\section*{Appendix: Response of a V-groove to changes in the etch}

A long mask slot of width $W=150\,\mu$m along $\langle110\rangle$ on (100) silicon is etched in KOH to seat a fibre. How does the groove respond to a wider slot, a faster floor, faster walls, a warmer bath or a longer etch?

\subsection*{Model}

Take the mask as inert and the profile as a (100) floor between two $\{111\}$ walls, receding along their normals at constant rates $R_{100}$ and $R_{111}$. The walls meet the surface at an angle $\theta$ with $\cos\theta=1/\sqrt3$. Measure $x$ from the slot centre and $z$ downward from the surface. At time $t$ the floor lies at $z=R_{100}t$, and the walls, starting from the mask edges, obey
\begin{equation}
|x|\sin\theta+z\cos\theta=\frac{W}{2}\sin\theta+R_{111}t .
\end{equation}
Their planes meet at an apex of depth
\begin{equation}\label{eq:apex}
z_V(t)=\frac{W}{\sqrt2}+\sqrt3\,R_{111}t .
\end{equation}
The V closes when the floor reaches this apex. For $s=\sqrt3R_{111}/R_{100}<1$, the closing time and depth are
\begin{equation}\label{eq:close}
t^*=\frac{W}{\sqrt2\,(R_{100}-\sqrt3R_{111})},\qquad
d^*=R_{100}t^*=\frac{W}{\sqrt2\,(1-s)} .
\end{equation}
Wall recession thus contributes the fraction $s$ of $d^*$, and $d^*\to W/\sqrt2$ as $s\to0$. A fibre of radius $a$ tangent to both walls has its axis $\sqrt3\,a$ above the apex, so it follows every change in depth.

Assume model rates $R_{100}=1\,\mu$m/min and $R_{111}=0.01\,\mu$m/min at $T=353$~K, each proportional to $\exp(-E/k_BT)$ with assumed activation energies $E_{100}=0.6$~eV and $E_{111}=0.7$~eV. The model then gives $s=0.0173$, $t^*=108$~min and $d^*=108\,\mu$m.

\subsection*{Reasoning}

Estimates keep the leading order in $s$ of each change.

(a) \emph{Widen the slot by 10\,\%.} Two rates define no length, so the whole evolution scales with $W$: both $t^*$ and $d^*$ rise by 10\,\%.

(b) \emph{Raise $R_{100}$ alone by 10\,\%.} The floor reaches the apex sooner; since $t^*$ varies roughly as $1/R_{100}$, it falls by about 9.1\,\%. The walls have less time to recede, so the groove closes shallower, by $s$ times that fraction, about 0.16\,\%.

(c) \emph{Double $R_{111}$ alone.} The apex retreats faster, and the contribution of wall recession doubles. Both $t^*$ and $d^*$ rise by about the fraction $s$, or 1.7\,\%.

(d) \emph{Warm the bath by 10~K.} The Arrhenius law multiplies $R_{100}$ by $f=1.72$ and $R_{111}$ by $g=1.89$. The time falls by about $1-1/f$, or 42\,\%. Because $E_{111}>E_{100}$, the walls gain on the floor, and the depth rises by about $s(g/f-1)$, or 0.16\,\%.

(e) \emph{Etch 30~min beyond $t^*$.} The floor is gone, so the depth grows at the apex rate, $s$ times the earlier rate.

\subsection*{Calculation}

Multiply $W$, $R_{100}$ and $R_{111}$ by general factors $w$, $f$ and $g$, with $sg/f<1$. Equation~\eqref{eq:close} gives the new (primed) values:
\begin{equation}\label{eq:ratio}
\frac{d^{*\prime}}{d^*}=w\,\frac{1-s}{1-sg/f},\qquad
\frac{t^{*\prime}}{t^*}=\frac{1}{f}\,\frac{d^{*\prime}}{d^*} .
\end{equation}

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & $\Delta t^*/t^*$ (\%) & $\Delta d^*/d^*$ (\%) & $\Delta d^*$ ($\mu$m)\\
\hline
(a) wider slot & $+10$ & $+10$ & $+10.8$\\
(b) faster floor & $-9.24$ & $-0.160$ & $-0.173$\\
(c) faster walls & $+1.79$ & $+1.79$ & $+1.94$\\
(d) warmer bath & $-41.8$ & $+0.167$ & $+0.181$\\
\hline
\end{tabular}
\end{center}

The table confirms the predicted signs and sizes. For (e), Eq.~\eqref{eq:apex} lowers the apex and the fibre by $0.520\,\mu$m. At fixed $W$, Eq.~\eqref{eq:ratio} gives $\Delta d^*$ the sign of $g/f-1$: multiplying both rates by the same factor rescales the closing time and leaves the closing depth unchanged.

Faster walls deepen the closed groove, a faster floor makes it shallower, and a warmer bath barely moves it off the line $f=g$ because the two effects nearly cancel. The curves show $\Delta d^*/d^*$ from Eq.~\eqref{eq:ratio}, at fixed $W$ and $s=0.0173$, when $R_{100}$ alone or $R_{111}$ alone is multiplied by a factor $k$, or when the bath temperature changes so that $f=k$ and $g=k^{E_{111}/E_{100}}$. The vertical line at $k=1.72$ marks the 10~K warming of case (d), which adds only 0.17\,\% to the depth.

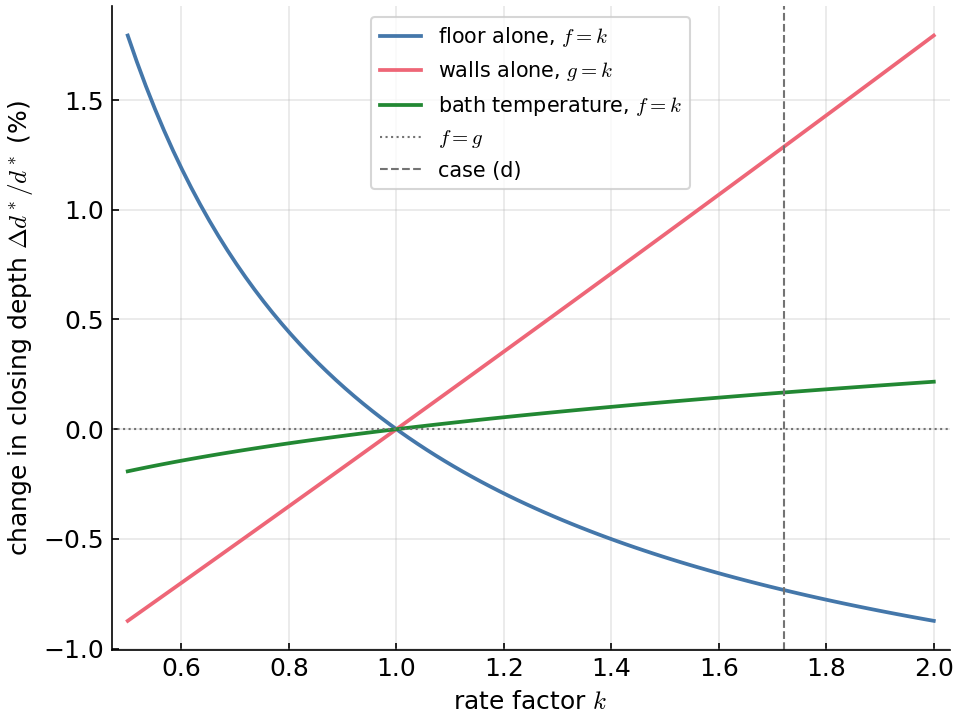

